\section*{Constant thickness ratio in simultaneous two-phase growth}

\subsection*{1. Claim}

Layers 1 and 2, of thicknesses $x_1(t)$ and $x_2(t)$, grow side by side according to
\begin{equation}
\frac{dx_1}{dt}=\frac{a_{11}K_1}{x_1}-\frac{a_{12}K_2}{x_2},\qquad
\frac{dx_2}{dt}=-\frac{a_{21}K_1}{x_1}+\frac{a_{22}K_2}{x_2},
\label{eq:system}
\end{equation}
with constants $K_i>0$, $a_{ij}>0$ and
\begin{equation}
\Delta\equiv a_{11}a_{22}-a_{12}a_{21}>0 .
\label{eq:delta}
\end{equation}
A parabolic solution is one of the form $x_i=b_i\sqrt t$ with $b_i>0$, for $t>0$. Claim: there is exactly one, and its ratio $r=x_1/x_2$ is the unique positive root of
\begin{equation}
f(r)\equiv a_{22}K_2r^2+(a_{12}K_2-a_{21}K_1)\,r-a_{11}K_1=0 .
\label{eq:quad}
\end{equation}
Sections 2 to 4 obtain (\ref{eq:system}) for a model couple Ni/Ni$_2$Si/NiSi/Si. Sections 5 to 8 prove the claim and show that other starting thicknesses lead to the same ratio.

\subsection*{2. Premises for the couple}

Layer 1 is Ni$_2$Si, layer 2 is NiSi. The layer order is Ni, Ni$_2$Si, NiSi, Si. The model assumes:
\begin{enumerate}
\item Temperature and pressure are constant. Growth is one-dimensional, at fixed lateral area and without voids.
\item Ni is the mobile species. Si atoms do not diffuse.
\item Each silicide has fixed composition for the purpose of atom counting. A layer therefore stores no excess Ni.
\item Interface reactions keep local equilibrium. Diffusion through the layers sets the rate.
\item The Ni and Si slabs outlast the anneal, and neither dissolves the other element.
\end{enumerate}
Conventions: $J_i$ is the number of Ni atoms per area and time that pass through layer $i$, relative to its Si atoms, positive towards the Si slab. $N_i$ is the number of formula units per area in layer $i$. $\Omega_i$ is the volume of one formula unit (Ni$_2$Si for $i=1$, NiSi for $i=2$).

\subsection*{3. Flux through a layer}

Let $\mu$ be the chemical potential of Ni and $z$ the depth within a layer. Linear transport gives
\begin{equation}
J_i=-L_i(\mu)\,\frac{d\mu}{dz},\qquad L_i(\mu)>0 .
\end{equation}
By premise 3 nothing accumulates, so $J_i$ is independent of $z$. Integrate across the layer:
\begin{equation}
J_i\,x_i=\int_{\mu_i^{\rm out}}^{\mu_i^{\rm in}}L_i(\mu)\,d\mu\equiv K_i ,
\qquad J_i=\frac{K_i}{x_i}.
\label{eq:flux}
\end{equation}
Here ``in'' denotes the side facing Ni, ``out'' the side facing Si. At fixed temperature and pressure, two coexisting phases of a binary system have fixed chemical potentials by the Gibbs phase rule. The limits of integration are therefore constant in time, and so is $K_i$. The model takes $\mu$ to fall from Ni to Si across each layer, hence $K_i>0$.

\subsection*{4. Atom balances}

Each Ni atom that leaves the Ni slab enters layer 1 and adds to the Ni content of the two silicides:
\begin{equation}
2\frac{dN_1}{dt}+\frac{dN_2}{dt}=J_1 .
\label{eq:ni}
\end{equation}
Each Ni atom that reaches the Si slab binds one Si atom as NiSi. Si enters the silicides nowhere else, because it does not diffuse:
\begin{equation}
\frac{dN_1}{dt}+\frac{dN_2}{dt}=J_2 .
\label{eq:si}
\end{equation}
Subtract (\ref{eq:si}) from (\ref{eq:ni}), then insert the result in (\ref{eq:si}):
\begin{equation}
\frac{dN_1}{dt}=J_1-J_2,\qquad \frac{dN_2}{dt}=-J_1+2J_2 .
\label{eq:counts}
\end{equation}
Reading: at the Ni$_2$Si/NiSi interface the surplus $J_1-J_2$ drives
\begin{equation}
\mathrm{Ni}+\mathrm{NiSi}\rightarrow\mathrm{Ni_2Si},
\end{equation}
which adds $J_1-J_2$ to layer 1 and removes as much from layer 2. If the surplus is negative, the reaction runs backwards. At the NiSi/Si interface, layer 2 gains $J_2$.

By premise 1, $x_i=\Omega_iN_i$. With (\ref{eq:flux}),
\begin{equation}
\frac{dx_1}{dt}=\Omega_1\left(\frac{K_1}{x_1}-\frac{K_2}{x_2}\right),\qquad
\frac{dx_2}{dt}=\Omega_2\left(-\frac{K_1}{x_1}+\frac{2K_2}{x_2}\right).
\end{equation}
This is (\ref{eq:system}) with
\begin{equation}
a_{11}=a_{12}=\Omega_1,\quad a_{21}=\Omega_2,\quad a_{22}=2\Omega_2,\quad
\Delta=\Omega_1\Omega_2>0 .
\label{eq:coeff}
\end{equation}
Condition (\ref{eq:delta}) thus follows from the stoichiometry, whatever the transport constants.

\subsection*{5. From the rate equations to the quadratic}

Return to general coefficients. Insert $x_i=b_i\sqrt t$ in (\ref{eq:system}). Since $dx_i/dt=b_i/(2\sqrt t)$, the factor $1/\sqrt t$ cancels. Multiply the first equation by $2b_1$, the second by $2b_2$, and put $r=b_1/b_2$:
\begin{equation}
b_1^2=2\,(a_{11}K_1-a_{12}K_2r),\qquad
b_2^2=2\left(a_{22}K_2-\frac{a_{21}K_1}{r}\right).
\label{eq:b}
\end{equation}
The definition of $r$ requires $b_1^2=r^2b_2^2$:
\begin{equation}
a_{11}K_1-a_{12}K_2r=a_{22}K_2r^2-a_{21}K_1r .
\end{equation}
Collecting terms gives (\ref{eq:quad}). Every parabolic solution therefore has a ratio that satisfies $f(r)=0$.

\textbf{One positive root.} The leading coefficient of $f$ is positive and $f(0)=-a_{11}K_1<0$. The discriminant
\begin{equation}
D=(a_{12}K_2-a_{21}K_1)^2+4a_{11}a_{22}K_1K_2
\end{equation}
is positive, so both roots are real. Their product is $-a_{11}K_1/(a_{22}K_2)<0$, so one root is positive and the other negative. The positive one is
\begin{equation}
r_*=\frac{a_{21}K_1-a_{12}K_2+\sqrt D}{2a_{22}K_2}.
\label{eq:root}
\end{equation}

\subsection*{6. Both layers grow}

A positive $r_*$ does not suffice: both right-hand sides of (\ref{eq:b}) must be positive. Rewrite $f(r_*)=0$ as
\begin{equation}
K_2r_*(a_{12}+a_{22}r_*)=K_1(a_{11}+a_{21}r_*) .
\label{eq:link}
\end{equation}
Use this to eliminate $K_2$ from the first expression in (\ref{eq:b}):
\begin{equation}
\begin{aligned}
b_1^2&=2K_1\left[a_{11}-\frac{a_{12}(a_{11}+a_{21}r_*)}{a_{12}+a_{22}r_*}\right]\\
&=\frac{2\Delta K_1r_*}{a_{12}+a_{22}r_*}.
\end{aligned}
\label{eq:b1}
\end{equation}
In the bracket the products $a_{11}a_{12}$ cancel and leave $\Delta r_*$ in the numerator. Likewise eliminate $K_1$ from the second expression:
\begin{equation}
\begin{aligned}
b_2^2&=2K_2\left[a_{22}-\frac{a_{21}(a_{12}+a_{22}r_*)}{a_{11}+a_{21}r_*}\right]\\
&=\frac{2\Delta K_2}{a_{11}+a_{21}r_*}.
\end{aligned}
\label{eq:b2}
\end{equation}
Both squares are positive because $\Delta>0$. Their positive square roots have the ratio $r_*$, since $f(r_*)=0$ is the condition $b_1^2=r_*^2b_2^2$. They therefore satisfy (\ref{eq:system}), and the parabolic solution exists. It is unique because $r_*$ is unique and fixes $b_1$ and $b_2$.

If $\Delta\le0$, the same algebra gives $b_i^2\le0$, and no parabolic solution exists. For positive coefficients, (\ref{eq:delta}) is thus both necessary and sufficient.

Positivity of (\ref{eq:b}) also brackets the ratio:
\begin{equation}
\frac{a_{21}K_1}{a_{22}K_2}<r_*<\frac{a_{11}K_1}{a_{12}K_2}.
\label{eq:bracket}
\end{equation}
Below the lower bound layer 2 shrinks. Above the upper bound layer 1 shrinks.

\subsection*{7. Other starting thicknesses}

Start at $t=0$ with any $x_1(0)>0$, $x_2(0)>0$, and let $r(t)=x_1/x_2$. The quotient rule and (\ref{eq:system}) give
\begin{equation}
\begin{aligned}
\frac{dr}{dt}&=\frac{1}{x_2}\left(\frac{dx_1}{dt}-r\frac{dx_2}{dt}\right)\\
&=\frac{1}{x_2^2}\left(\frac{a_{11}K_1}{r}-a_{12}K_2+a_{21}K_1-a_{22}K_2r\right)\\
&=-\frac{f(r)}{r\,x_2^2}.
\end{aligned}
\label{eq:rdot}
\end{equation}
Factor the quadratic with its two roots:
\begin{equation}
f(r)=a_{22}K_2(r-r_*)(r+\sigma),\qquad \sigma=\frac{a_{11}K_1}{a_{22}K_2r_*}>0 .
\label{eq:factor}
\end{equation}
Hence $r$ rises if $r<r_*$, falls if $r>r_*$, and stays put if $r=r_*$.

\textbf{No layer vanishes.}
\begin{itemize}
\item If $r(0)\le r_*$, then $r\le r_*$ at later times. By (\ref{eq:bracket}) layer 1 grows, so $x_1\ge x_1(0)$ and $x_2=x_1/r\ge x_1(0)/r_*$.
\item If $r(0)>r_*$, then $r\ge r_*$ at later times. By (\ref{eq:bracket}) layer 2 grows, so $x_2\ge x_2(0)$ and $x_1=rx_2\ge r_*x_2(0)$.
\end{itemize}
Dropping the negative terms in (\ref{eq:system}) gives upper bounds:
\begin{equation}
x_1^2\le x_1(0)^2+2a_{11}K_1t,\qquad x_2^2\le x_2(0)^2+2a_{22}K_2t .
\label{eq:upper}
\end{equation}
On any finite time interval both thicknesses stay between positive bounds, so the solution continues for all $t>0$.

\textbf{Convergence.} For $r\ne r_*$, equations (\ref{eq:rdot}) and (\ref{eq:factor}) give
\begin{equation}
\begin{aligned}
\frac{d}{dt}\ln|r-r_*|&=-\frac{a_{22}K_2}{x_2^2}\,\frac{r+\sigma}{r}\\
&\le-\frac{a_{22}K_2}{x_2(0)^2+2a_{22}K_2t}.
\end{aligned}
\end{equation}
The inequality uses $(r+\sigma)/r>1$ and (\ref{eq:upper}). Integrate from 0 to $t$ and exponentiate:
\begin{equation}
|r(t)-r_*|\le|r(0)-r_*|\left[1+\frac{2a_{22}K_2t}{x_2(0)^2}\right]^{-1/2}.
\end{equation}
The right-hand side tends to zero. Every start with two positive thicknesses approaches $r_*$, as long as the slabs last.

\subsection*{8. Transport constants from the ratio}

Solve (\ref{eq:link}) for $\kappa\equiv K_1/K_2$:
\begin{equation}
\kappa=\frac{r_*(a_{12}+a_{22}r_*)}{a_{11}+a_{21}r_*}.
\label{eq:inverse}
\end{equation}
Its derivative is
\begin{equation}
\frac{d\kappa}{dr_*}=\frac{a_{11}a_{12}+2a_{11}a_{22}r_*+a_{21}a_{22}r_*^2}{(a_{11}+a_{21}r_*)^2}>0 .
\end{equation}
So $\kappa$ increases from 0 without bound as $r_*$ does. With known $a_{ij}$, one thickness ratio on the parabolic solution fixes $K_1/K_2$. The separate values of $K_1$ and $K_2$ then follow from (\ref{eq:b1}) and (\ref{eq:b2}) if one thickness and the time are also known.

\subsection*{9. The nickel silicide couple}

Insert (\ref{eq:coeff}) in (\ref{eq:quad}), divide by $\Omega_2K_2$, and put $\rho=\Omega_1/\Omega_2$:
\begin{equation}
2r^2+(\rho-\kappa)r-\rho\kappa=0,
\end{equation}
\begin{equation}
r_*=\frac{\kappa-\rho+\sqrt{\kappa^2+6\rho\kappa+\rho^2}}{4},\qquad
\frac{\kappa}{2}<r_*<\kappa .
\label{eq:nickel}
\end{equation}
The growth constants (\ref{eq:b1}) and (\ref{eq:b2}) become
\begin{equation}
b_1^2=\frac{2\Omega_1\Omega_2K_1r_*}{\Omega_1+2\Omega_2r_*},\qquad
b_2^2=\frac{2\Omega_1\Omega_2K_2}{\Omega_1+\Omega_2r_*}.
\label{eq:nib}
\end{equation}

\subsection*{10. Numerical illustration}

A Ni slab and a Si slab, each 0.1 cm thick, are joined without any silicide between them and annealed for 36000 s. The following parameters are assumed, so the results belong to the model couple:
\begin{itemize}
\item formula-unit volumes $\Omega_1=$ 0.032 nm$^3$ and $\Omega_2=$ 0.024 nm$^3$;
\item transport constants $K_1=$ 600 nm$^{-1}$\,s$^{-1}$ and $K_2=$ 200 nm$^{-1}$\,s$^{-1}$;
\item atomic volumes in the slabs, 0.011 nm$^3$ for Ni and 0.02 nm$^3$ for Si.
\end{itemize}

\textbf{Ratio.} Here $\kappa=$ 3 and $\rho=$ 1.33. Equation (\ref{eq:nickel}) gives $r_*=$ 1.891, between the bounds 1.50 and 3.

\textbf{Thicknesses.} Equation (\ref{eq:nib}) gives $b_1^2=$ 14.2 nm$^2$\,s$^{-1}$ and $b_2^2=$ 3.97 nm$^2$\,s$^{-1}$. At the end of the anneal $x_1=$ 715 nm of Ni$_2$Si and $x_2=$ 378 nm of NiSi.

\textbf{Supply.} The silicides hold $2x_1/\Omega_1+x_2/\Omega_2$ Ni atoms and $x_1/\Omega_1+x_2/\Omega_2$ Si atoms per area. Multiplied by the atomic volumes, these are 665 nm of the Ni slab and 762 nm of the Si slab. Both are smaller than the slab thickness, so premise 5 holds for the supply of both elements.

\textbf{Rates.} At the end of the anneal the fluxes are $J_1=$ 0.839 nm$^{-2}$\,s$^{-1}$ and $J_2=$ 0.529 nm$^{-2}$\,s$^{-1}$. Then $dx_1/dt=\Omega_1(J_1-J_2)=$ 0.00993 nm\,s$^{-1}$ and $dx_2/dt=\Omega_2(-J_1+2J_2)=$ 0.00525 nm\,s$^{-1}$. Their quotient is 1.891, equal to $r_*$: the layers thicken in the same proportion as they stand, and the thickness ratio stays constant.

The two curves cross at $r_*=$ 1.891, where both layers grow by the same fraction per unit time. They show the relative growth rates $(1/x_i)\,dx_i/dt$, multiplied by $x_2^2$ so that they depend on $r$ alone, with $K_1=$ 600 nm$^{-1}$\,s$^{-1}$, $K_2=$ 200 nm$^{-1}$\,s$^{-1}$, $\Omega_1=$ 0.032 nm$^3$ and $\Omega_2=$ 0.024 nm$^3$ held fixed. Left of the crossing the Ni$_2$Si curve is the higher one and $r$ rises, right of it the NiSi curve is higher and $r$ falls; the zeros at $r=$ 1.50 and $r=$ 3 are the bounds outside which one layer shrinks.

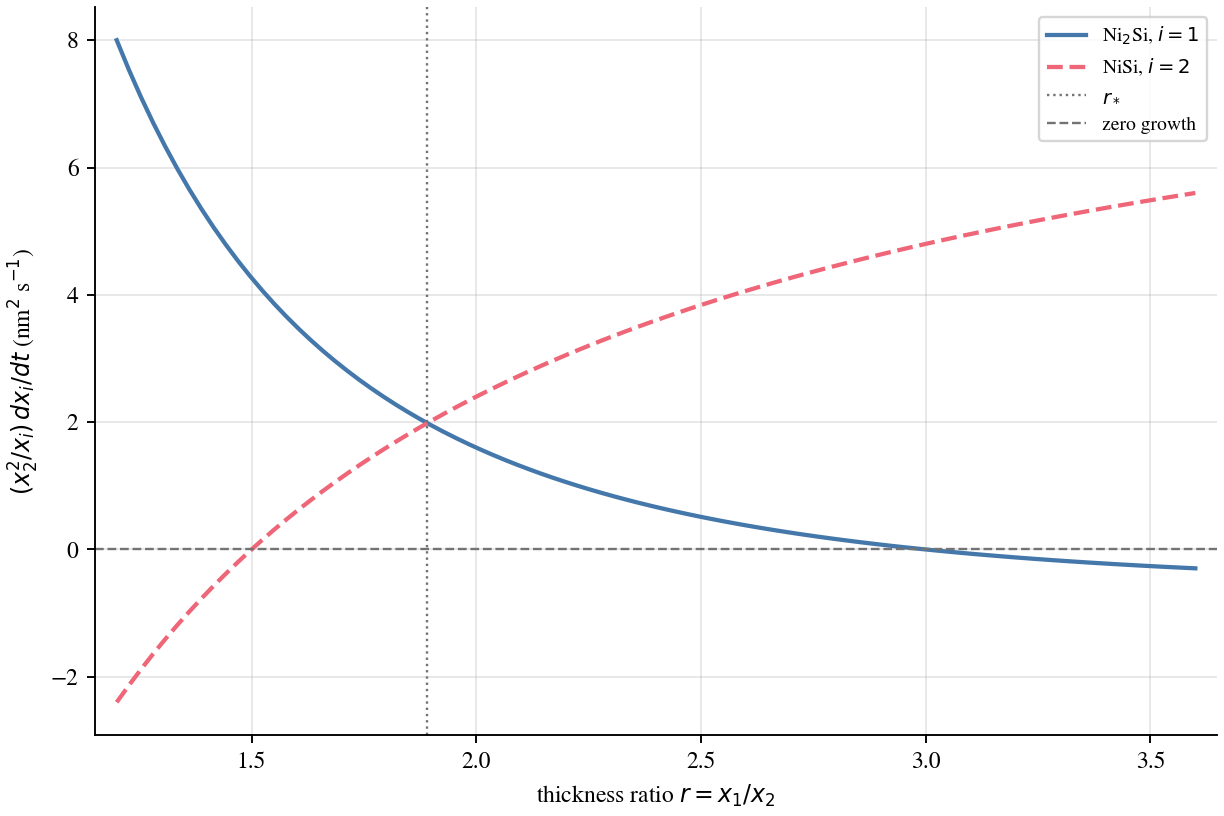

